Dear colleague,

An additive leaving a sealant crosses two resistances in series: diffusion through the polymer and transfer through the gas film above it. The problems below build the retained fraction, which you can read from a balance, and end with an organophosphate in a polyurethane filter sealant.

**Premises and conventions.** The polymer is a slab $0\le x\le L$, sealed at $x=0$ and open to air at $x=L$. $C(x,t)$ is the mass of additive per volume of polymer, with $C=C_0$ everywhere at $t=0$. The diffusivity $D$ and the thickness are constant, transport is one-dimensional, and the additive does not react. At the surface the polymer and the adjacent gas are in equilibrium, $C=K c_g$, with a constant, dimensionless partition ratio $K$. The transfer velocity $h$ multiplies a difference of gas concentrations, and the air beyond the film is free of additive.

## Problem 1. One parameter for two resistances

Write the surface condition. Show that in the variables $z=x/L$, $\tau=Dt/L^2$ and $u=C/C_0$ a single parameter $B$ remains, and interpret it.

**Solution.** Diffusion brings the flux $-D\,\partial C/\partial x$ to the surface. The film carries away $h(c_g-0)=hC/K$. The interface stores nothing, so

$$-D\,\frac{\partial C}{\partial x}\Big|_{L}=\frac{h}{K}\,C(L,t).$$

Inserting the scaled variables into this condition and into $\partial C/\partial t=D\,\partial^2C/\partial x^2$ gives

$$u_\tau=u_{zz},\quad u_z(0,\tau)=0,\quad u_z(1,\tau)=-B\,u(1,\tau),\quad u(z,0)=1,$$

$$B=\frac{hL}{DK}.$$

To interpret $B$, suppose for a moment that a steady flux $j$ crosses the full thickness, from concentration $C_1$ at $x=0$ to the clean air. The drop inside the polymer is $jL/D$, and the surface concentration that drives the film is $jK/h$. Hence $C_1=j(L/D+K/h)$, and

$$B=\frac{L/D}{K/h}$$

is the internal resistance divided by the film resistance. A larger $K$ holds the additive in the polymer and raises the film's share.

## Problem 2. The decaying modes

Find all solutions of the form $u=\varphi(z)e^{-\lambda\tau}$ for $B>0$. Show that two modes with different $\lambda$ are orthogonal.

**Solution.** The mode obeys $-\varphi''=\lambda\varphi$ with $\varphi'(0)=0$ and $\varphi'(1)=-B\varphi(1)$. Multiply by the complex conjugate $\varphi^*$ and integrate by parts:

$$\lambda\int_0^1|\varphi|^2dz=\int_0^1|\varphi'|^2dz+B|\varphi(1)|^2 .$$

The right side is real and non-negative. If it vanished, $\varphi$ would be constant and zero at $z=1$, hence zero throughout. So $\lambda$ is positive, and we may write $\lambda=b^2$ with $b>0$.

The sealed face selects $\varphi=\cos bz$. The open face then requires $b\sin b=B\cos b$. Here $\cos b$ cannot vanish, because $\sin b$ would have to vanish with it. Division gives

$$b_n\tan b_n=B .$$

On each interval $n\pi<b<n\pi+\pi/2$, with $n=0,1,2,\dots$, the function $b\tan b$ rises from 0 without bound, so it meets $B$ once. On the remaining parts of the axis $b\tan b\le0$, and there is no root. We number the roots by these intervals, so the slowest mode is $n=0$.

For two modes $\varphi_m$ and $\varphi_n$, integration by parts gives

$$(b_m^2-b_n^2)\int_0^1\varphi_m\varphi_n\,dz=\big[\varphi_m\varphi_n'-\varphi_n\varphi_m'\big]_0^1 .$$

At $z=0$ both derivatives vanish. At $z=1$ the bracket is $-B\varphi_m\varphi_n+B\varphi_n\varphi_m=0$. The modes are therefore orthogonal when $b_m\neq b_n$.

## Problem 3. The concentration profile

Expand the uniform initial load in these modes.

**Solution.** The modes belong to a regular Sturm–Liouville problem: a finite interval, constant positive coefficients and one real homogeneous condition at each end. The Sturm–Liouville theorem then states that they are complete in the mean-square sense. We can write

$$u(z,\tau)=\sum_{n=0}^{\infty}A_n\cos(b_nz)\,e^{-b_n^2\tau},\qquad A_n=\frac{\int_0^1\cos b_nz\,dz}{\int_0^1\cos^2b_nz\,dz}.$$

The two integrals are

$$\int_0^1\cos b_nz\,dz=\frac{\sin b_n}{b_n},\qquad \int_0^1\cos^2b_nz\,dz=\frac12+\frac{\sin b_n\cos b_n}{2b_n}.$$

Their ratio is

$$A_n=\frac{2\sin b_n}{b_n+\sin b_n\cos b_n}.$$

## Problem 4. The retained fraction

Integrate the profile over the slab and remove the trigonometric functions. Then bound the error made by keeping the slowest mode alone.

**Solution.** The retained fraction is $F=\int_0^1u\,dz=\sum a_ne^{-b_n^2\tau}$ with

$$a_n=A_n\frac{\sin b_n}{b_n}=\frac{2\sin^2b_n}{b_n(b_n+\sin b_n\cos b_n)} .$$

From $\tan b_n=B/b_n$ follow

$$\sin^2b_n=\frac{B^2}{b_n^2+B^2},\qquad \sin b_n\cos b_n=\frac{b_nB}{b_n^2+B^2}.$$

The bracket in the denominator becomes

$$b_n+\sin b_n\cos b_n=b_n\,\frac{b_n^2+B^2+B}{b_n^2+B^2},$$

and the factor $b_n^2+B^2$ cancels. The result is

$$\boxed{F(t)=\sum_{n=0}^{\infty}\frac{2B^2}{b_n^2\,(b_n^2+B^2+B)}\,e^{-b_n^2Dt/L^2}},\qquad b_n\tan b_n=B .$$

For the bound, note that $a_n$ is also the squared projection of the constant 1 on mode $n$, divided by the squared norm of the mode. Parseval's theorem for a complete orthogonal set then gives $\sum a_n=\int_0^1 1^2\,dz=1$, so that $F(0)=1$. All $a_n$ are positive, and $b_n>\pi$ for $n\ge1$. Therefore

$$0<F-a_0e^{-b_0^2\tau}\le(1-a_0)\,e^{-\pi^2\tau}.$$

## Problem 5. The release rate

Find the mass released per area and time, $E(t)$. Derive the time at which it has fallen to a chosen fraction $\sigma$ of its initial value, when the slowest mode dominates.

**Solution.** The slab holds $C_0LF$ per area, so $E=-C_0L\,dF/dt$. Differentiating the series for $t>0$ and using $D B/L=h/K$ gives

$$E(t)=\frac{hC_0}{K}\sum_{n=0}^{\infty}s_n\,e^{-b_n^2\tau},\qquad s_n=\frac{2B}{b_n^2+B^2+B}.$$

The film condition states $E=(hC_0/K)\,u(1,\tau)$, so the sum is the surface concentration relative to $C_0$. Indeed $s_n=A_n\cos b_n$. At $t=0$ the surface carries $C_0$, and the initial rate is $hC_0/K$.

If the first term is kept, $s_0e^{-b_0^2\tau}=\sigma$ yields

$$t_\sigma=\frac{L^2}{b_0^2D}\ln\frac{s_0}{\sigma}\qquad(\sigma<s_0).$$

The omitted terms can be bounded as before. The maximum principle for the diffusion equation keeps $u(1,\tau)\le1$. Since every $s_n$ is positive, letting $\tau$ go to zero shows $\sum s_n\le1$. The omitted part of the surface concentration is thus at most $(1-s_0)e^{-\pi^2\tau}$.

## Problem 6. The mean residence time

Find the mean time an additive molecule spends in the slab, without solving for the roots $b_n$.

**Solution.** A fraction $-dF$ leaves between $t$ and $t+dt$. Integration by parts gives the mean $\bar t=\int_0^\infty t\,(-dF)=\int_0^\infty F\,dt$, because $F$ decays exponentially.

Define $w(z)=\int_0^\infty u\,d\tau$. Integrating $u_\tau=u_{zz}$ over all times gives $w''=u(z,\infty)-u(z,0)=-1$. The end conditions carry over: $w'(0)=0$ and $w'(1)=-Bw(1)$. Hence

$$w(z)=\frac{1-z^2}{2}+\frac1B,\qquad \int_0^1w\,dz=\frac13+\frac1B .$$

Restoring the unit of time $L^2/D$,

$$\bar t=\frac{L^2}{3D}+\frac{LK}{h}.$$

The two contributions add. Integrating the series of Problem 4 term by term must give the same number, so

$$\sum_{n=0}^{\infty}\frac{2B^2}{b_n^4(b_n^2+B^2+B)}=\frac13+\frac1B .$$

This identity tests any numerical list of roots you use.

## Problem 7. One resistance at a time

Recover the limits in which the film or the polymer controls the release.

**Solution.** *Film control, $B\to0$ at fixed $B\tau$.* The slowest root goes to zero, and $b_0^2/B=b_0/\tan b_0\to1$. Then

$$a_0=\frac{2B^2}{b_0^2(b_0^2+B^2+B)}\to\frac{2B^2}{B\cdot2B}=1 .$$

Since $\sum a_n=1$, the other amplitudes together vanish, and

$$F\to e^{-B\tau}=e^{-ht/(KL)} .$$

The diffusivity has dropped out.

*Diffusion control, $B\to\infty$ at fixed $\tau$.* The roots approach $(n+\tfrac12)\pi$, and $a_n\to2/b_n^2$. For $n\ge1$ the terms stay below $2/(n\pi)^2$ for every $B$, and the sum of these bounds converges. The limit may therefore be taken term by term:

$$F\to\sum_{n=0}^{\infty}\frac{8}{(2n+1)^2\pi^2}\,e^{-(2n+1)^2\pi^2Dt/(4L^2)} .$$

Now $h$ and $K$ have dropped out.

## Problem 8. Reading both resistances from one weighing curve

You record the retained fraction of one slab of known $L$. Let $r_0$ be the initial value of $-dF/dt$, and let $r_\infty$ be the late value of $-d\ln F/dt$. Extract $D$ and $h/K$.

**Solution.** The initial release rate of Problem 5, divided by the load $C_0L$, is $r_0=h/(KL)=BD/L^2$. At late times the slowest mode remains, so $r_\infty=b_0^2D/L^2$. The ratio contains $b_0$ alone:

$$\frac{r_\infty}{r_0}=\frac{b_0^2}{B}=b_0\cot b_0 .$$

The derivative of $b\cot b$ is $(\sin b\cos b-b)/\sin^2b$. It is negative for $0<b<\pi/2$, because $\sin2b<2b$. The function falls from 1 to 0 on this interval, so a measured ratio between these values fixes one $b_0$. Then

$$D=\frac{r_\infty L^2}{b_0^2},\qquad \frac hK=r_0L .$$

The curve yields $h/K$ as a quotient. To separate $h$ from $K$ you need one of them from a second measurement.

## Problem 9. Organophosphate leaving a polyurethane filter sealant

Model the sealant of a cleanroom filter as a slab bonded to an impermeable frame. All material and flow values here are assumed parameters, so the results describe this model:

- thickness $L$ = 3 mm and exposed area $A$ = 0.02 m²
- diffusivity $D$ = 10⁻¹² m²/s
- partition ratio $K$ = 10⁷
- transfer velocity $h$ = 2 mm/s
- initial load $C_0$ = 100 g/m³
- flow of clean supply air past the sealant $Q$ = 0.3 m³/s, well mixed downstream

Find (a) the controlling resistance and the mean residence time, (b) the retained fraction after 30, 180 and 365 days, (c) the time until the downstream air falls to a target of 0.5 ng/m³, and (d) the effect of doubling $h$. One day is 86400 s.

**Solution (a).** The parameter is $B=hL/(DK)$ = 0.600. The slowest root of $b\tan b=B$ is $b_0$ = 0.7051, and its amplitude is $a_0$ = 0.9940. The two parts of the mean residence time are

- diffusion, $L^2/(3D)$: 34.7 days
- film, $LK/h$: 174 days

Their sum is $\bar t$ = 208 days. The film supplies the larger part, a share of 83.3 %.

**Solution (b).** The initial load is $C_0LA$ = 6 mg. The table compares the full series with the two limits of Problem 7.

| Time (days) | $Dt/L^2$ | $F$, both resistances | $F$, film alone | $F$, diffusion alone | Released (mg) |
|---|---|---|---|---|---|
| 30 | 0.288 | 0.862 | 0.841 | 0.398 | 0.830 |
| 180 | 1.73 | 0.421 | 0.355 | 0.0114 | 3.47 |
| 365 | 3.50 | 0.174 | 0.122 | 1.43 × 10⁻⁴ | 4.96 |

In each row both single-resistance estimates lie below the full result: leaving out a resistance makes the sealant appear cleaner than the model says it is.

The full retained fraction stays above both single-resistance curves throughout the year, and the film-alone curve follows it much more closely than the diffusion-alone curve. All three are plotted against time for the slab with $L$ = 3 mm, $D$ = 10⁻¹² m²/s and $B$ = 0.600; each limit leaves out one of the two resistances.

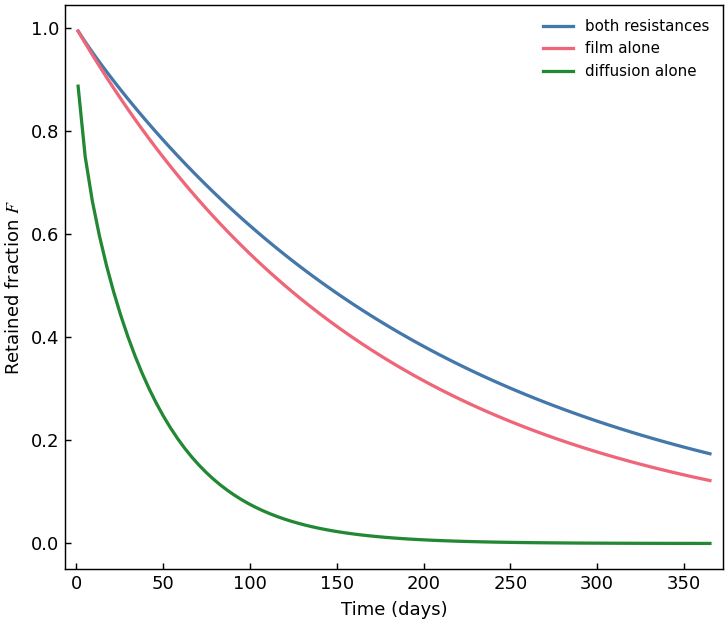

**Solution (c).** Take the air to be in a steady balance with the slowly changing surface. With a downstream concentration $c$ and a surface concentration $C_s$ in the polymer,

$$Qc=hA\left(\frac{C_s}{K}-c\right),\qquad\text{so}\qquad c=\frac{hA}{Q+hA}\,\frac{C_s}{K}.$$

The back-pressure of the loaded air thus replaces $h$ by $h/(1+hA/Q)$. Here $hA/Q$ = 1.33 × 10⁻⁴, and we set this correction to zero, in line with the clean-air premise. The downstream concentration is then $c=AE/Q$, with the initial value

$$c_0=\frac{hAC_0}{KQ},$$

which is 1.33 ng/m³. The target corresponds to $\sigma$ = 0.375, which lies below $s_0$ = 0.824. The formula of Problem 5 gives

$$t_\sigma=\frac{L^2}{b_0^2D}\ln\frac{s_0}{\sigma},$$

or 165 days. At that time the omitted modes add at most 2.9 × 10⁻⁸ to the relative surface concentration, which is to be compared with $\sigma$.

**Solution (d).** Doubling $h$ halves the film part of $\bar t$ and leaves the diffusion part unchanged. The mean residence time drops from 208 to 122 days. At the same $Q$, the initial downstream concentration doubles to 2.67 ng/m³, because the initial release rate is proportional to $h$. A faster bake-out of the sealant by stronger air transfer is thus paid for with a higher early concentration downstream.

For a weighing test of this model slab, Problem 8 predicts an initial fractional loss of 0.576 % per day and a late logarithmic rate of 0.477 % per day. Their ratio, 0.829, returns the value of $b_0$ found in part (a), and with it $B$.